\section*{Noise factor of the cross-coupled oscillator}

\subsection*{Circuit and premises}

Two identical n-channel transistors, M1 and M2, have their drains at nodes 1 and 2. They share a source node at voltage $v_s$, from which an ideal noiseless source draws the tail current $I_T$. The drains are fed from the supply $V_{DD}$ through a centre-tapped inductor, which I take to be a short circuit for the common mode. Between the two nodes lies the tank, a parallel combination of constant $L$, $C$ and $R$, with $\omega_0=1/\sqrt{LC}$ and $Q=\omega_0RC$. I write $v$ for the voltage of node 1 against node 2 and $A$ for its amplitude.

The gates are cross-coupled through ideal noiseless level shifters, which set their mean voltage to $V_B$ and pass the full swing. The drain and gate voltages are
\begin{equation}\label{eq:nodes}
v_{d1,2}=V_{DD}\pm\frac v2,\qquad v_{g1,2}=V_B\mp\frac v2 .
\end{equation}
The common-mode part of the drain currents $i_1$ and $i_2$ comes from the supply. Their differential part, $i=(i_2-i_1)/2$, enters the tank at node 1 and leaves it at node 2. I treat two forms of the tail. The \emph{open} tail is the current source alone. The \emph{bypassed} tail has in addition a capacitor $C_T$, of the order of $C$, from the source node to ground.

My premises are these.
\begin{enumerate}
\item The tank has $Q\gg1$, the transistor currents are of order $A/R$, and the noise is weak. I work to leading order in $1/Q$ and in the noise.
\item Each transistor is memoryless and saturated. Its drain current is a continuous, piecewise smooth, nondecreasing function of its gate-source voltage and of nothing else, and its gate draws no current. The instantaneous transconductances are $g_1$ and $g_2$.
\item The resistor has the current noise density $4kT/R$, and the channels have $4kT\gamma g_1(t)$ and $4kT\gamma g_2(t)$, with Boltzmann's constant $k$, a common temperature $T$ and a constant $\gamma$. These three sources are white, Gaussian and independent, and there are no others.
\item The circuit runs in a stable steady oscillation.
\end{enumerate}
Densities are one-sided and per hertz, so that a noise current $n$ of density $S(t)$ obeys
\begin{equation}\label{eq:white}
\mathrm E[n(t)n(t')]=\tfrac12S(t)\,\delta(t-t').
\end{equation}
Here $\mathrm E$ is the ensemble mean. Angle brackets denote the mean over one period.

\subsection*{Problem 1. Amplitude and phase}

Find how a current injected into the tank changes the amplitude and the phase of its oscillation.

\paragraph{Solution.}
Let $n$ be the total noise current into the tank and $i_L$ the inductor current. I collect everything that acts on the lossless resonator in $j=i-v/R+n$, so that
\begin{equation}
C\dot v+i_L=j,\qquad L\,\frac{di_L}{dt}=v .
\end{equation}
I define the amplitude $A$ and the angle $\theta=\omega_0t+\phi$ by $v=A\cos\theta$ and $i_L=\omega_0CA\sin\theta$. On substitution the terms in $\omega_0$ cancel and leave $\dot A\cos\theta-A\dot\phi\sin\theta=j/C$ and $\dot A\sin\theta+A\dot\phi\cos\theta=0$. The solution of these two equations is
\begin{equation}\label{eq:ap}
\dot A=\frac{j\cos\theta}{C},\qquad \dot\phi=-\frac{j\sin\theta}{CA}.
\end{equation}
A small charge delivered at a voltage peak changes the amplitude, and the same charge delivered at a zero crossing changes the phase. By premise 1 the current $j$ is of order $A/R$, so $\ln A$ and $\phi$ change in one period by amounts of order $1/Q$. I may therefore hold $A$ and $\phi$ fixed while averaging over a period: the tank voltage is a sinusoid at leading order, whatever the shape of the current.

\subsection*{Problem 2. The pair seen from the tank}

For both tails, find the incremental conductance $G=di/dv$ and the density $S_p$ of the noise current that the pair sends into the tank.

\paragraph{Solution.}
Since $i$ flows into the tank, a positive $G$ supplies energy. I linearise about the instantaneous state and add the channel noise currents $n_1$ and $n_2$:
\begin{equation}\label{eq:lin}
\delta i_1=-g_1\Bigl(\frac{\delta v}{2}+\delta v_s\Bigr)+n_1,\qquad
\delta i_2=g_2\Bigl(\frac{\delta v}{2}-\delta v_s\Bigr)+n_2 .
\end{equation}

With the open tail, $i_1+i_2=I_T$ at each instant. I take $g_1+g_2>0$, so that this constraint fixes $v_s$, and with it $i$, as a function of $v$. The condition $\delta i_1+\delta i_2=0$ gives $(g_1+g_2)\,\delta v_s=(g_2-g_1)\,\delta v/2+n_1+n_2$, and hence
\begin{equation}\label{eq:open}
\delta i=\frac{g_1g_2}{g_1+g_2}\,\delta v+\frac{g_1n_2-g_2n_1}{g_1+g_2}.
\end{equation}
The coefficient of $\delta v$ is $G$. The densities of independent sources add, so
\begin{equation}\label{eq:opennoise}
S_p=4kT\gamma\,\frac{g_1^2g_2+g_2^2g_1}{(g_1+g_2)^2}=4kT\gamma\,\frac{g_1g_2}{g_1+g_2}.
\end{equation}

With the bypassed tail the source voltage obeys
\begin{equation}\label{eq:tail}
C_T\dot v_s=i_1+i_2-I_T .
\end{equation}
The currents are of order $A/R$ and $C_T$ is of order $C$, so $v_s$ moves in one period by an amount of order $A/Q$. It is a slow variable like $A$, and I hold it fixed within a period. Then $i$ is again a function of $v$, now with $v_s$ as a parameter. Setting $\delta v_s=0$ in \eqref{eq:lin} gives
\begin{equation}\label{eq:byp}
\delta i=\frac{g_1+g_2}{4}\,\delta v+\frac{n_2-n_1}{2},\qquad S_p=4kT\gamma\,\frac{g_1+g_2}{4}.
\end{equation}

The two tails have different conductances, but both satisfy
\begin{equation}\label{eq:SG}
S_p(t)=4kT\gamma\,G(t)
\end{equation}
at every instant of the cycle.

\subsection*{Problem 3. Energy balance as a constraint on $G$}

Average the noiseless motion over a period. Show that the phase does not drift, and that the steady state fixes one weighted mean of $G$.

\paragraph{Solution.}
I denote the amplitude of the fundamental of the pair current by $I_\omega=2\langle i(A\cos\theta)\cos\theta\rangle$. The mean of the first equation in \eqref{eq:ap} is
\begin{equation}\label{eq:amp}
\dot A=\frac{1}{2C}\Bigl(I_\omega-\frac AR\Bigr).
\end{equation}
Multiplied by $CA$, this says that the stored energy $CA^2/2$ grows at the rate $AI_\omega/2$ supplied by the pair, less the rate $A^2/2R$ dissipated in the resistor. The steady state therefore has
\begin{equation}\label{eq:balance}
I_\omega=\frac AR .
\end{equation}

In the phase equation, both $i(A\cos\theta)$ and $v/R$ are even in $\theta$, while $\sin\theta$ is odd. The mean of $\dot\phi$ vanishes for every $A$ and every $v_s$. Fluctuations of these two slow variables consequently do not move the phase at this order. This includes the fluctuations that the common-mode noise $n_1+n_2$ produces on $C_T$.

To bring in $G$, I use the fact that $i$ is a function of $v$:
\begin{equation}
\frac{d}{d\theta}\bigl[i(A\cos\theta)\sin\theta\bigr]=i\cos\theta-AG\sin^2\theta .
\end{equation}
The bracket is continuous and periodic, so the left side has zero mean. Thus $I_\omega/A=2\langle G\sin^2\theta\rangle$, and \eqref{eq:balance} becomes
\begin{equation}\label{eq:sum}
\langle G\sin^2\theta\rangle=\frac{1}{2R}.
\end{equation}
The function $i(v)$ has dropped out. A change of the devices changes the amplitude and the shape of $G(t)$ in such a way that this mean keeps its value.

\subsection*{Problem 4. From current noise to phase noise}

A white current of periodic density $S(t)$ acts on the oscillator. Find the resulting spectral line, and define a noise factor.

\paragraph{Solution.}
By Problem 3 the phase is driven by the noise term alone, $\dot\phi=-n\sin\theta/CA$. For weak noise I evaluate $A$, $\theta$ and $S$ on the steady oscillation. The increment $\Delta\phi$ over a time $\tau$ is then linear in $n$, and so it is Gaussian with zero mean. For $\tau$ of many periods, \eqref{eq:white} gives
\begin{equation}\label{eq:D}
\mathrm E[\Delta\phi^2]=\frac{1}{2C^2A^2}\int_0^\tau S\sin^2\theta\,dt=2D\tau,\qquad
D=\frac{\langle S\sin^2\theta\rangle}{4C^2A^2}.
\end{equation}
A Gaussian increment of this variance has $\mathrm E[\cos\Delta\phi]=e^{-D|\tau|}$, which is the envelope of the autocorrelation of $\cos(\omega_0t+\phi)$.

I define the phase noise $\mathcal L$ as the power per hertz of this constant-amplitude signal at the angular offset $\Delta\omega$ from the carrier, divided by its total power. For $D$ and $|\Delta\omega|$ small against $\omega_0$, the Wiener--Khinchin theorem gives
\begin{equation}\label{eq:line}
\mathcal L=\int_{-\infty}^{\infty}e^{-D|\tau|}\cos(\Delta\omega\,\tau)\,d\tau=\frac{2D}{D^2+\Delta\omega^2}.
\end{equation}
Its value in dBc/Hz is $10\log_{10}\mathcal L$, with $\mathcal L$ taken per hertz.

The resistor alone has $\langle S\sin^2\theta\rangle=2kT/R$ and contributes $D_R=kT/(2RC^2A^2)$. I define the noise factor as $F=D/D_R$, with both taken at the same amplitude. With $S=4kT/R+S_p$ this is
\begin{equation}\label{eq:Fdef}
F=1+\frac{R}{2kT}\,\langle S_p\sin^2\theta\rangle .
\end{equation}
For $D\ll|\Delta\omega|\ll\omega_0$ the line \eqref{eq:line} reduces to $2FD_R/\Delta\omega^2$. Eliminating $C$ in favour of $Q$, I obtain
\begin{equation}\label{eq:L}
\mathcal L=F\,\frac{kTR}{A^2}\Bigl(\frac{\omega_0}{Q\,\Delta\omega}\Bigr)^2 .
\end{equation}

\subsection*{Problem 5. The noise factor}

Evaluate $F$ without specifying the transistor characteristic.

\paragraph{Solution.}
I insert \eqref{eq:SG} into \eqref{eq:Fdef} and then use \eqref{eq:sum}:
\begin{equation}\label{eq:F}
F=1+2R\gamma\,\langle G\sin^2\theta\rangle=1+\gamma .
\end{equation}
The weight $\sin^2\theta$ has arisen twice. In Problem 4 it was the square of the phase response to a charge, and in Problem 3 it came from integrating the supplied power by parts. Because the noise density is proportional to $G$, the mean that sets the phase diffusion is the mean that energy balance fixes.

The result holds under premises 1 to 4, with the full swing \eqref{eq:nodes} on the gates and with either tail. It contains neither the device size nor the tail current, the gate bias or the switching waveform. For a given tank, temperature and $\gamma$, these quantities enter the phase noise \eqref{eq:L} through $A$ alone.

\subsection*{Problem 6. Gate swing and drain conductance}

For the bypassed tail, let the gates receive $\kappa v$ in place of $v$, with $\kappa>0$. Let the drain currents also depend on the drain voltages, with output conductances $g_{d1}$ and $g_{d2}$. Keep the noise law of premise 3 and find $F$.

\paragraph{Solution.}
Now $\delta i_2=(\kappa g_2-g_{d2})\,\delta v/2+n_2$ and $\delta i_1=-(\kappa g_1-g_{d1})\,\delta v/2+n_1$. With $G_m=(g_1+g_2)/4$ and $G_d=(g_{d1}+g_{d2})/4$, I find
\begin{equation}
G=\kappa G_m-G_d,\qquad S_p=4kT\gamma\,G_m .
\end{equation}
The current is still a function of $v$, so \eqref{eq:sum} still holds for $G$. Substituting $G_m=(G+G_d)/\kappa$ in \eqref{eq:Fdef} gives
\begin{equation}
F=1+\frac{\gamma}{\kappa}\Bigl(1+2R\,\langle G_d\sin^2\theta\rangle\Bigr).
\end{equation}
This returns to \eqref{eq:F} for $\kappa=1$ and $G_d=0$. A positive output conductance adds a term that depends on the waveform, because the transconductance then has to make up the loss in the channels as well as the loss in $R$. To apply \eqref{eq:F} to a circuit I must therefore check that its transistors stay saturated throughout the cycle.

\subsection*{Problem 7. A square-law pair with an open tail}

Take as model transistor $i_d=\beta w^2/2$ for a positive overdrive $w=v_{gs}-V_{th}$, and $i_d=0$ otherwise. Here $V_{th}$ is the threshold voltage, $\beta$ is proportional to the channel width, and the device is saturated while $v_{ds}\ge w$. Find $G(v)$ for the open tail, and check \eqref{eq:F} in the limit of abrupt switching.

\paragraph{Solution.}
While both devices conduct, $w_2-w_1=v$ and $w_1^2+w_2^2=V_0^2$, where $V_0=\sqrt{2I_T/\beta}$. Hence $w_1+w_2=\sqrt{4I_T/\beta-v^2}$, and for $|v|<V_0$
\begin{equation}\label{eq:sq}
i=\frac{\beta v}{4}\sqrt{4I_T/\beta-v^2},\qquad
G=\frac{\beta}{2}\,\frac{V_0^2-v^2}{\sqrt{4I_T/\beta-v^2}} .
\end{equation}
For $|v|\ge V_0$ one device carries the whole tail current, so that $i=\pm I_T/2$ and $G=0$. Since $G$ falls with $|v|$, the ratio $I_\omega/A=2\langle G\sin^2\theta\rangle$ falls with $A$, from $G(0)=\sqrt{\beta I_T}/2$ towards zero. By \eqref{eq:amp} there is one stable nonzero amplitude when $\beta I_TR^2>4$. The bound $|i|\le I_T/2$ gives $I_\omega\le I_T\langle|\cos\theta|\rangle$, that is
\begin{equation}\label{eq:openA}
A\le\frac{2}{\pi}I_TR .
\end{equation}

As $V_0/A\to0$ the current becomes a square wave and $A$ reaches this bound. The area under $G(v)$ is the total change $I_T$ of the current, so $G\to I_T\,\delta(v)$. Each period has two zero crossings, at which $\sin^2\theta=1$ and $|dv/d\theta|=A$. Therefore
\begin{equation}
\langle G\sin^2\theta\rangle=\frac{1}{2\pi}\,\frac{2I_T}{A}=\frac{1}{2R},
\end{equation}
and $F=1+\gamma$. In this limit all the noise of the pair arrives at the zero crossings, and the unweighted mean is $R\langle G\rangle=1/2$.

\subsection*{Problem 8. The class-C operating point}

Give the same transistors a bypassed tail. Find the state in which each conducts for less than half a period, which defines class C, and the condition that keeps them out of the triode region.

\paragraph{Solution.}
I put $a=A/2$ and $u=v_s+V_{th}-V_B$, and define the half conduction angle $\Phi$ by $u=a\cos\Phi$. The overdrive of M2 is
\begin{equation}
w_2=a\cos\theta-u=a(\cos\theta-\cos\Phi),
\end{equation}
so M2 conducts for $|\theta|<\Phi$, and M1 does the same half a period later. Class C means $\Phi<\pi/2$. The mean of \eqref{eq:tail} requires $I_T=2\langle i_2\rangle$, and the half-period symmetry gives $I_\omega=2\langle i_2\cos\theta\rangle$. Thus
\begin{equation}\label{eq:currents}
I_T=\frac{\beta a^2}{2\pi}\,p(\Phi),\qquad I_\omega=\frac{\beta a^2}{\pi}\,q(\Phi),
\end{equation}
where
\begin{equation}
p=\int_{-\Phi}^{\Phi}(\cos\theta-\cos\Phi)^2\,d\theta=\Phi\,(1+2\cos^2\Phi)-3\sin\Phi\cos\Phi ,
\end{equation}
\begin{equation}
q=\frac12\int_{-\Phi}^{\Phi}(\cos\theta-\cos\Phi)^2\cos\theta\,d\theta=\sin\Phi-\frac13\sin^3\Phi-\Phi\cos\Phi .
\end{equation}
Energy balance, $I_\omega=2a/R$, now reads $\beta aq=2\pi/R$. Combining it with the first equation in \eqref{eq:currents}, I get
\begin{equation}\label{eq:op}
\beta I_TR^2=\frac{2\pi p}{q^2},\qquad A=\eta\,I_TR,\qquad \eta=\frac{2q}{p}.
\end{equation}
At $\Phi=\pi/2$ the function $2\pi p/q^2$ equals $9\pi^2/4$. For small $\Phi$ the leading terms are $p\simeq4\Phi^5/15$ and $q\simeq2\Phi^5/15$, so the function grows without bound. By continuity a class-C solution exists whenever $\beta I_TR^2>9\pi^2/4$. The factor $\eta$ is the mean of $\cos\theta$ weighted with the current pulse. It is below 1 and tends to 1 as $\Phi\to0$.

The saturation condition $v_{ds}\ge w$ is the same as $v_d\ge v_g-V_{th}$. For M2 it is hardest to meet at $v=A$, where the gate is highest and the drain lowest. By \eqref{eq:nodes}, both devices stay out of the triode region if
\begin{equation}\label{eq:sat}
A\le A_{\max}=V_{DD}-V_B+V_{th}.
\end{equation}
Since $\eta<1$, the choice $I_TR\le A_{\max}$ ensures this for every device size.

\subsection*{Problem 9. Stability of the class-C state}

Find the tail capacitances for which the state of Problem 8 satisfies premise 4.

\paragraph{Solution.}
The averages of \eqref{eq:ap} and \eqref{eq:tail} form a closed system for the two slow variables:
\begin{equation}
\dot a=\frac{I_\omega-2a/R}{4C},\qquad \dot u=\frac{2\langle i_2\rangle-I_T}{C_T}.
\end{equation}
I need the moments $h_m=\langle g_2\cos m\theta\rangle$ of the transconductance, which is $g_2=\beta w_2$ during conduction and zero otherwise:
\begin{equation}\label{eq:h}
h_0=\frac{\beta a}{\pi}(\sin\Phi-\Phi\cos\Phi),\quad
h_1=\frac{\beta a}{2\pi}(\Phi-\sin\Phi\cos\Phi),\quad
h_2=\frac{\beta a}{3\pi}\sin^3\Phi .
\end{equation}
From $\partial w_2/\partial a=\cos\theta$ and $\partial w_2/\partial u=-1$, the derivatives of $I_\omega$ with respect to $a$ and $u$ are $h_0+h_2$ and $-2h_1$. Those of $\langle i_2\rangle$ are $h_1$ and $-h_0$. In the steady state $h_0-h_2=\beta aq/\pi=2/R$, so the Jacobian is
\begin{equation}
J=\begin{pmatrix}h_2/2C&-h_1/2C\\ 2h_1/C_T&-2h_0/C_T\end{pmatrix}.
\end{equation}
Small deviations decay if its determinant is positive and its trace negative.

The determinant is $(h_1^2-h_0h_2)/(CC_T)$. In class C, $0<\cos\theta\le1$ during conduction, so $\cos2\theta\le2\cos\theta-1$ there and $h_2\le2h_1-h_0$. It follows that $h_1^2-h_0h_2\ge(h_1-h_0)^2>0$. The trace is negative for
\begin{equation}\label{eq:stab}
C_T<4C\,\frac{h_0}{h_2}.
\end{equation}
Because $0<h_2<h_0$, any $C_T\le4C$ meets this condition at every class-C conduction angle. Stability is thus compatible with a tail capacitor of the order of $C$, as I required in Problem 2.

\subsection*{Problem 10. A class-C pair kept out of the triode region}

A model oscillator runs at $\omega_0/2\pi=5$~GHz and $T=300$~K. Its assumed parameters are $L=0.5$~nH, $R=400\,\Omega$, $C_T=7$~pF, $I_T=2$~mA, $V_{DD}=1.0$~V, $V_B=0.55$~V, $V_{th}=0.4$~V and $\gamma=0.7$. Three device sizes are assumed, with $\beta=0.1$, $0.4$ and $1.6$~A/V$^2$. Check the operating conditions, find $F$ directly from the noise pulses, and give the phase noise at an offset of $1$~MHz. Compare with the open tail at the middle size.

\paragraph{Solution.}
The tank has $C=2.03$~pF and $Q=25.5$. The smallest device gives $\beta I_TR^2=32$, above $9\pi^2/4=22.2$, so all three have a class-C state. The tail capacitor is below $4C=8.11$~pF, so these states are stable by \eqref{eq:stab}. Finally $I_TR=0.800$~V is below $A_{\max}=0.850$~V, so the transistors stay saturated.

By \eqref{eq:byp}, $G=(g_1+g_2)/4$, and the two devices contribute equally to the weighted mean. Integration over one pulse gives
\begin{equation}\label{eq:direct}
\langle G\sin^2\theta\rangle=\frac{\beta a}{4\pi}\int_{-\Phi}^{\Phi}(\cos\theta-\cos\Phi)\sin^2\theta\,d\theta=\frac{\beta a\,q(\Phi)}{4\pi}.
\end{equation}
The noise integral is the same function $q$ that gave the fundamental current in \eqref{eq:currents}. With $\beta aq=2\pi/R$ the mean is $1/2R$, and $F=1+\gamma$ at every conduction angle. The unweighted mean, which measures the average noise density of the pair, does depend on the angle:
\begin{equation}
R\langle G\rangle=\frac{Rh_0}{2}=\frac{\sin\Phi-\Phi\cos\Phi}{q(\Phi)}.
\end{equation}

For each size I solve \eqref{eq:op} for $\Phi$ and $A$. I then evaluate the integral in \eqref{eq:direct} numerically to get $F$, and use \eqref{eq:L} for the phase noise.
\begin{center}
\begin{tabular}{cccccc}
\hline
$\beta$ (A/V$^2$) & $\Phi$ (degrees) & $A$ (V) & $R\langle G\rangle$ & $F$ & $\mathcal L$ (dBc/Hz)\\
\hline
$0.1$ & $81.2$ & $0.699$ & $1.72$ & $1.700$ & $-126.5$\\
$0.4$ & $57.6$ & $0.746$ & $2.91$ & $1.700$ & $-127.1$\\
$1.6$ & $42.4$ & $0.770$ & $5.00$ & $1.700$ & $-127.4$\\
\hline
\end{tabular}
\end{center}
For the middle size $D=3.86$~s$^{-1}$, so the offset lies in the range $D\ll\Delta\omega\ll\omega_0$. All three amplitudes exceed $V_{th}$. With $V_B=V_{DD}$ they would violate \eqref{eq:sat}, so it is the lowered gate bias that keeps the pair saturated.

From the smallest to the largest device the average noise density of the pair rises by a factor of $2.91$. The pulses also narrow around the voltage peaks, where $\sin^2\theta$ vanishes, and the two changes cancel in $F$. The phase noise falls by $0.84$~dB, which is the effect of the larger amplitude.

Pulses of very different shape enclose the same area when the weighted conductance $RG\sin^2\theta$ is plotted over half a period, from one voltage peak to the next, at $I_T=2$~mA and $R=400\,\Omega$. The class-C pulses grow taller and move towards the voltage peaks as $\beta$ rises from $0.1$ through $0.4$ to $1.6$~A/V$^2$, while the open tail at the middle size, from \eqref{eq:sq}, has a single pulse at the zero crossing. Every curve has the mean $1/2$ required by \eqref{eq:sum}, and so every one gives $F=1+\gamma$.

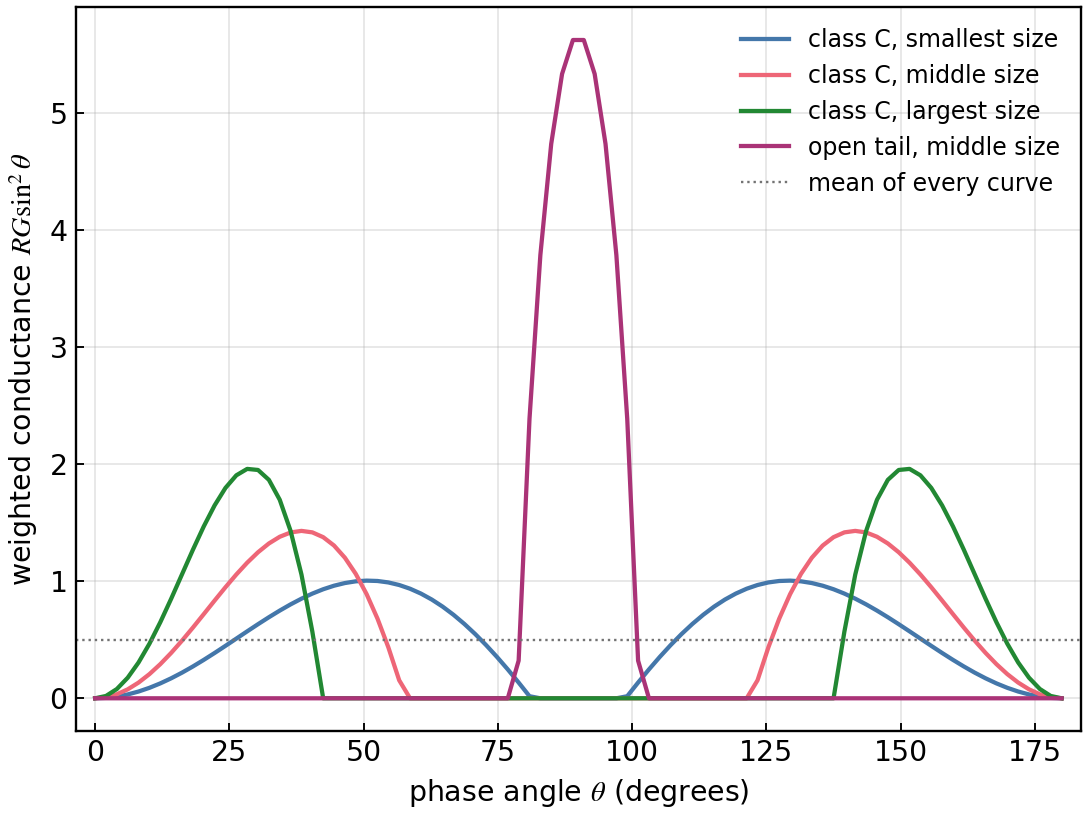

With the open tail and the middle size, \eqref{eq:sq} and \eqref{eq:balance} give $A=0.507$~V, again below $A_{\max}$. Numerical integration of the density \eqref{eq:opennoise} in \eqref{eq:Fdef} gives $F=1.700$, and the phase noise is $-123.7$~dBc/Hz. The class-C pair is better by $3.35$~dB at the same tail current because it turns more of that current into the fundamental. By \eqref{eq:openA} and \eqref{eq:op}, the difference between narrow class-C pulses and abrupt open-tail switching tends to $20\log_{10}(\pi/2)=3.92$~dB.

Raising the tail current of the class-C pair increases $A$ at constant $F$ until \eqref{eq:sat} is reached. The saturated pair therefore obeys
\begin{equation}
\mathcal L\ge(1+\gamma)\,\frac{kTR}{(V_{DD}-V_B+V_{th})^2}\Bigl(\frac{\omega_0}{Q\,\Delta\omega}\Bigr)^2 ,
\end{equation}
with equality at the edge of the triode region. For this model the bound is $-128.2$~dBc/Hz at the stated offset, with $F=1+\gamma=1.7$ for each device size.